# Low-energy dose from a linear pulse rise in plasma doping

A wafer in a plasma is pulsed to a negative potential, and the sheath in front of it expands and uncovers ions. Ions that arrive while the voltage is still rising gain less than the full energy. Their share of the dose follows from a model with one shape function for the potential and one moving coordinate, the sheath width. At each prompt marked **Predict**, write down an answer before reading on.

## 1. Premises and conventions

SI units are used, $e>0$ is the elementary charge and $\varepsilon_0$ is the vacuum permittivity. The wafer is at potential $-V(t)$ relative to the plasma, with $V\ge 0$. The sheath width is $s(t)$, and the ion current density $j$ is counted positive toward the wafer.

1. **Plasma.** The wafer is planar. The plasma has a uniform density $n$ of one singly charged ion species of mass $M$. The ions are at rest until the sheath edge reaches them, so there is no Bohm drift.
2. **Sheath.** The sheath contains no electrons, and ions cross it without collisions. It has a sharp edge at which the potential and the field vanish. It starts from $s(0)=0$.
3. **No transit delay.** At each instant the sheath is the steady one that belongs to the present $V$ and $s$. An ion uncovered at time $t$ is counted as arriving at time $t$, with energy $E=eV(t)$.
4. **Pulse.** The voltage rises linearly to $V_0$ in a time $t_r$ and stays there for a time $t_p$. The dose is counted up to the end of this plateau.

With the reduced voltage $v=V/V_0$, the pulse is

$$
v(t)=\begin{cases} t/t_r, & 0\le t\le t_r,\\ 1, & t_r\le t\le t_r+t_p.\end{cases}
$$

The **uncovered dose** is the number of ions per unit area that the edge has swept over,

$$
D(t)=n\,s(t).
$$

By premise 3 it is also the dose that has arrived. We want two quantities: the fraction $f$ of the final dose that arrives during the rise, and the fraction $G(E)$ of that rise dose which has energy below $E$.

## 2. One shape function for the potential

Fix an instant. Let $y$ be the distance from the sheath edge toward the wafer, so that the wafer is at $y=s$. Let $\psi(y)\ge 0$ be the potential drop from the edge, with $\psi(0)=0$ and $\psi(s)=V$.

An ion that starts from rest at the edge has speed $w=\sqrt{2e\psi/M}$. In a steady sheath $j$ is the same at every $y$, so the ion charge density is $j/w$. Poisson's equation becomes

$$
\frac{d^2\psi}{dy^2}=\frac{B}{\sqrt{\psi}},\qquad B=\frac{j}{\varepsilon_0}\sqrt{\frac{M}{2e}}. \tag{1}
$$

Represent the potential by a single function that meets both end values,

$$
\psi(y)=V\left(\frac{y}{s}\right)^{a}.
$$

> **Predict.** Which exponent $a$ gives both sides of (1) the same dependence on $y$? Does the field then vanish at the edge?

The left side varies as $y^{a-2}$ and the right side as $y^{-a/2}$. Equal exponents require $a=4/3$. The field is then proportional to $y^{1/3}$ and vanishes at the edge, as premise 2 demands.

Since $a(a-1)=4/9$, matching the coefficients gives $B=\tfrac49V^{3/2}/s^2$. Solving for the current yields the Child law,

$$
j=\frac49\,\varepsilon_0\sqrt{\frac{2e}{M}}\;\frac{V^{3/2}}{s^2}. \tag{2}
$$

To see that one function suffices, solve (1) without a trial form. Multiply it by $d\psi/dy$ and integrate from the edge, where $\psi$ and its slope vanish. This gives $(d\psi/dy)^2=4B\sqrt{\psi}$. A second integration, with $\psi>0$ inside the sheath, gives

$$
\psi=\left(\tfrac32\sqrt{B}\,y\right)^{4/3},
$$

which is the shape already found. Further basis functions would therefore enter with zero coefficients.

## 3. One coordinate for the motion

In a time $dt$ the edge advances by $ds$ and uncovers $n\,ds$ ions per unit area. With no drift, these ions are the whole supply of the current:

$$
j=en\,\frac{ds}{dt}. \tag{3}
$$

Introduce a length $s_0$ and the ion plasma frequency $\omega$,

$$
s_0=\sqrt{\frac{2\varepsilon_0V_0}{en}},\qquad \omega=\sqrt{\frac{ne^2}{\varepsilon_0M}}.
$$

Their product is $s_0\omega=\sqrt{2eV_0/M}$, the speed of an ion with the full energy. Equating (2) and (3) gives

$$
\frac{ds}{dt}=\frac29\,\frac{s_0^3\,\omega\,v^{3/2}}{s^2}. \tag{4}
$$

> **Predict.** Which power of $s$ grows at a rate that does not depend on $s$?

Multiplying (4) by $3s^2$ shows that it is the cube:

$$
\frac{d(s^3)}{dt}=\frac23\,s_0^3\,\omega\,v^{3/2}.
$$

With $s(0)=0$ this integrates to

$$
s^3(t)=\frac23\,s_0^3\,\omega\int_0^t v(t')^{3/2}\,dt'. \tag{5}
$$

Successive parts of the pulse thus add their contributions to $s^3$. The dose is proportional to the cube root of that sum, so a given contribution adds more dose when it comes early, while $s$ is small.

## 4. The rise and the plateau

> **Predict.** During the rise, with which power of $t$ does the sheath grow? Does the ion current increase or decrease while the voltage climbs?

For $v=t/t_r$ the integral in (5) equals $\tfrac25t_r(t/t_r)^{5/2}$. Hence

$$
s(t)=s_r\left(\frac{t}{t_r}\right)^{5/6},\qquad s_r=s_0\left(\frac23\cdot\frac25\,\omega t_r\right)^{1/3}, \tag{6}
$$

where $s_r$ is the width at the end of the rise.

By (3), the current is $j=\tfrac56\,en\,s/t$, which is proportional to $t^{-1/6}$. It decreases while the voltage climbs. In (2) the numerator grows as $t^{3/2}$, but the denominator grows faster, as $t^{5/3}$. The singularity of $j$ at $t=0$ is integrable, so the dose is finite.

On the plateau $v=1$, and the integral in (5) grows by the elapsed time:

$$
s^3(t)=\frac23\,s_0^3\,\omega\left(\frac25t_r+t-t_r\right).
$$

The final width $s_f$ is therefore

$$
s_f=s_0\left[\frac23\,\omega\left(\frac25t_r+t_p\right)\right]^{1/3}. \tag{7}
$$

In its effect on the final width, the rise is equivalent to an extra plateau of length $\tfrac25t_r$.

> **Predict.** Form $f=D(t_r)/D(t_r+t_p)$. Which of $n$, $M$ and $V_0$ remain in it? Is $f$ larger or smaller than the rise's share of the pulse time?

The dose ratio is $s_r/s_f$. The factor $\tfrac23s_0^3\omega$ is common to $s_r^3$ and $s_f^3$, so all three parameters cancel:

$$
f=\left(\frac{\tfrac25t_r}{\tfrac25t_r+t_p}\right)^{1/3}
=\left[1+\frac{5t_p}{2t_r}\right]^{-1/3}. \tag{8}
$$

For the second question put $r=t_p/t_r$. The rise occupies a share $1/(1+r)$ of the time, and

$$
(1+r)^3-\left(1+\tfrac52r\right)=\tfrac12r+3r^2+r^3>0
$$

for every $r>0$. Thus $f>1/(1+r)$: the rise takes a larger share of the dose than of the time.

As $t_r/t_p\to0$, equation (8) approaches $f=(2t_r/5t_p)^{1/3}$. In this limit the rise fraction falls as the cube root of the rise time.

## 5. The energy distribution

Write $\eta=E/(eV_0)$ for the reduced energy. By premise 3, an ion arriving during the rise has $\eta=t/t_r$.

> **Predict.** Which ions have energy below $E$? Use (6) to find their share of the rise dose without doing another integral.

The voltage increases throughout the rise, so they are the ions that arrive before $t=\eta t_r$. Their dose is $n\,s(\eta t_r)$, while the dose of the whole rise is $ns_r$. The ratio is

$$
G(E)=\left(\frac{E}{eV_0}\right)^{5/6},\qquad 0\le E\le eV_0. \tag{9}
$$

The fraction of the **whole** pulse dose below $E$ is the product of (8) and (9),

$$
F(E)=f\,G(E)=\left[1+\frac{5t_p}{2t_r}\right]^{-1/3}\left(\frac{E}{eV_0}\right)^{5/6},\qquad E<eV_0. \tag{10}
$$

The remaining fraction $1-f$ forms a sharp line at $E=eV_0$.

Within the rise dose, the normalised distribution is $dG/d\eta=\tfrac56\eta^{-1/6}$, which is weighted toward low energy. Its median follows from $G=1/2$ and is $\eta=2^{-6/5}$. Its mean is

$$
\langle\eta\rangle_{\rm rise}=\int_0^1\eta\,\frac56\,\eta^{-1/6}\,d\eta=\frac{5/6}{1+5/6},
$$

or 0.455. Adding the plateau line gives the mean energy of the whole pulse,

$$
\langle E\rangle=eV_0\left[f\,\langle\eta\rangle_{\rm rise}+(1-f)\right]. \tag{11}
$$

## 6. Numbers for phosphine doping

Take a PH₃ plasma pulsed to $V_0=$ 3 kV with a plateau of $t_p=$ 50 µs. The model plasma is assumed to contain the single ion PH₃⁺, of mass 34 amu. We also assume a density $n=$ 10¹⁰ cm⁻³ and a rise time $t_r=$ 5 µs. All results below belong to this model plasma. Each ion carries one phosphorus atom, so the ion dose is also the incident phosphorus dose. Energies refer to the whole ion.

The scales are $s_0=$ 5.76 mm and $1/\omega=$ 44.1 ns, so that $\omega t_r=$ 113.

> **Predict.** The rise takes a share 0.0909 of the pulse time. Estimate its share of the dose from (8).

Equations (6) and (7) give the following values.

| Quantity | End of rise | End of plateau |
|---|---|---|
| Sheath width (mm) | 17.9 | 53.1 |
| Uncovered dose (cm⁻²) | 1.79 × 10¹⁰ | 5.31 × 10¹⁰ |
| Ion current density (mA/cm²) | 0.479 | 0.0546 |

The ratio of the two doses is $f=$ 0.338, about a third. The rise dose has a median energy of 1.31 keV and a mean energy of 1.36 keV. The mean over the whole pulse is 2.45 keV.

Choose a threshold $E_c=$ 1 keV. A fraction $G(E_c)=$ 0.400 of the rise dose lies below it. That is a fraction $F(E_c)=$ 0.135 of the whole dose.

The next table adds two further assumed rise times at the same plateau length.

| $t_r$ (µs) | Share of time | $f$ | $F(E_c)$ | $\langle E\rangle$ (keV) |
|---|---|---|---|---|
| 1 | 0.0196 | 0.199 | 0.0799 | 2.67 |
| 5 | 0.0909 | 0.338 | 0.135 | 2.45 |
| 20 | 0.286 | 0.517 | 0.207 | 2.15 |

> **Predict.** Starting from the middle row, by what factor must the rise be shortened to halve $f$? Would a higher plasma density help?

Solving (8) for the rise time gives

$$
t_r=\frac{5t_p}{2\,(f^{-3}-1)}.
$$

Halving $f$ multiplies $f^{-3}$ by 8. The rise time must then be divided by $(8f^{-3}-1)/(f^{-3}-1)$, which exceeds 8. Here the factor is 8.28, and the new rise time is 0.604 µs.

A higher density leaves $f$ unchanged. By (7), the dose per pulse scales as $n^{2/3}M^{-1/6}V_0^{1/2}$, and by (6) the rise dose scales in the same way. Eight times the density gives four times the dose, with the same energy distribution. Repeating identical pulses, each starting from $s=0$ in the same plasma, also multiplies the dose without changing the distribution.

The plot below shows $f$, $F(E_c)$ and the rise's share of the time against $t_r$ on logarithmic axes, with $t_p=$ 50 µs, $V_0=$ 3 kV and $E_c=$ 1 keV held fixed. As the rise is shortened, its share of the time falls almost in proportion to $t_r$, while $f$ stays above that share and approaches the much slower cube-root limit. The curve $F(E_c)$ runs parallel to $f$, lower by the constant factor $G(E_c)=$ 0.400, so the dose fraction below the threshold falls just as slowly.

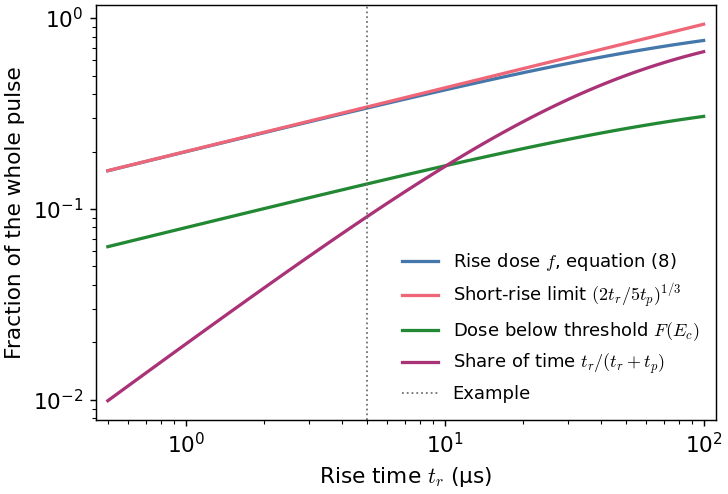

## 7. Comparison with a general rise

Equation (5) was derived without using the linear shape, so it holds for any waveform under premises 1 to 3. Let the rise be $v=g(\theta)$ with $\theta=t/t_r$, and define

$$
A=\int_0^1 g(\theta)^{3/2}\,d\theta.
$$

The rise contributes $At_r$ to the integral in (5), and the plateau contributes $t_p$. If $g$ increases strictly from 0 to 1, let $\theta_E$ be the reduced time at which $g=\eta$. The arguments used for the linear rise then give the general statement

$$
f=\left[1+\frac{t_p}{At_r}\right]^{-1/3},\qquad
G(E)=\left[\frac1A\int_0^{\theta_E}g^{3/2}\,d\theta\right]^{1/3}. \tag{12}
$$

For $g=\theta$ we have $A=2/5$ and $\theta_E=\eta$, and (12) reduces to (8) and (9).

> **Predict.** The linear result contains the numbers $1/3$, $5/2$ and $5/6$. Which of them survive a change in the shape of the rise?

The exponent $1/3$ survives, because it comes from the factor $1/s^2$ in the Child law. The other two depend on the shape. For a power law $g=\theta^p$ with $p>0$, equation (12) gives

$$
A=\frac{2}{3p+2},\qquad G(E)=\eta^{(3p+2)/(6p)}.
$$

With $t_r=$ 5 µs and $t_p=$ 50 µs, three shapes compare as follows.

| $p$ | $A$ | Exponent of $G$ | $f$ | $F(E_c)$ |
|---|---|---|---|---|
| 1/2 | 4/7 | 7/6 | 0.378 | 0.105 |
| 1 | 2/5 | 5/6 | 0.338 | 0.135 |
| 2 | 1/4 | 2/3 | 0.290 | 0.139 |

Down this table $f$ decreases while $F(E_c)$ increases. A smaller rise fraction therefore need not mean less dose below a chosen energy.

> **Predict.** Replace the ramp by one constant level $v_1$ lasting $t_r$, so that the pulse has two voltage levels. Can $v_1$ be chosen to reproduce (8)? Can it reproduce (9)?

Inserting this waveform in (5) gives $A=v_1^{3/2}$. The choice $v_1=(2/5)^{2/3}$ reproduces (8) for every ratio $t_p/t_r$. In the example this level is 1.63 kV.

The two-level pulse does not reproduce (9), because its spectrum consists of two lines. Both lie above $E_c$, so it puts no dose below that threshold, whereas the ramp puts a fraction 0.135 there.

In fact (9) singles out the linear ramp among differentiable, strictly increasing rises. Setting $G=g^{5/6}$ in (12) and cubing gives

$$
\int_0^\theta g^{3/2}\,d\theta'=A\,g(\theta)^{5/2}.
$$

Differentiating and dividing by $g^{3/2}$ leaves $dg/d\theta=\tfrac{2}{5}A^{-1}$, a constant. The rise fraction thus fixes one average of the waveform, while the energy distribution fixes its shape.

## 8. What the premises require

### A slow rise

Premise 3 counts an ion as arrived when it is uncovered. We can test this against the model's own solution. With the potential of section 2, the time needed to cross the sheath is

$$
\tau=\int_0^s\frac{dy}{w}=\frac{3s}{\sqrt{2eV/M}}.
$$

The number of ions in flight per unit area is $j\tau/e$. Using (3) and (4), its ratio to the uncovered dose is

$$
\delta=\frac{j\tau}{ens}=\frac23\,v\left(\frac{s_0}{s}\right)^2.
$$

> **Predict.** Is $\delta$ largest early or late in the pulse? Which time scale decides whether a rise is slow?

Inserting (6) gives, during the rise,

$$
\delta=\frac23\left(\frac23\cdot\frac25\,\omega t\right)^{-2/3}=\frac56\,\frac{\tau}{t}. \tag{13}
$$

The ratio decreases through the rise. It continues to decrease on the plateau, where $v$ is fixed and $s$ grows. On a linear ramp, $\tau/t$ is also the relative change in voltage during one crossing. The single condition $\delta\ll1$ therefore keeps both the number in flight and this voltage change small, and a slow rise means $\omega t_r\gg1$.

In the example $\delta=$ 0.0687 at the end of the rise and 0.00783 at the end of the plateau. For the shorter rise of 1 µs, it is 0.201 at the end of the rise.

Equation (13) reaches $\delta=1$ at $t_*=5/(\sqrt6\,\omega)$, here 90.1 ns. Before that time the steady sheath would hold more ions than have been uncovered, which contradicts premise 3. The power law (9) is consistent with that premise for $E\gg E_*$, where $E_*=eV_0t_*/t_r$. In the example $E_*=$ 54.0 eV, and (10) assigns a fraction 0.0119 of the whole dose to energies below it.

### No drift

Suppose instead that ions flow toward the edge at a constant speed $u$, and keep the Child law (2). Call the new width $s_u$. Equation (3) becomes $j=en(ds_u/dt+u)$, and the dose becomes $n(s_u+ut)$.

Dropping $u$ from this current requires $u\ll ds/dt$. The drift-free edge speed is smallest at the end of the plateau, where it is 341 m/s in the example.

> **Predict.** For an assumed electron temperature $k_BT_e=$ 2 eV, the Bohm speed $u=\sqrt{k_BT_e/M}$ is 2380 m/s, which exceeds that edge speed. Would this drift raise or lower the rise fraction?

The drift adds a term $-3us_u^2$ to the growth rate of the cubed width, so $s_u\le s$ at each time. The rise dose is then at most $n(s_r+ut_r)$. The whole dose is at least $nu(t_r+t_p)$. The rise fraction with drift, $f_u$, therefore obeys

$$
f_u\le\frac{s_r+ut_r}{u\,(t_r+t_p)}.
$$

In the example this bound is 0.228, below the drift-free value 0.338. This drift lowers the rise fraction, so premise 1 is a necessary part of the result: equations (8) and (9) describe the dose uncovered from ions at rest, under a slow linear rise followed by a plateau.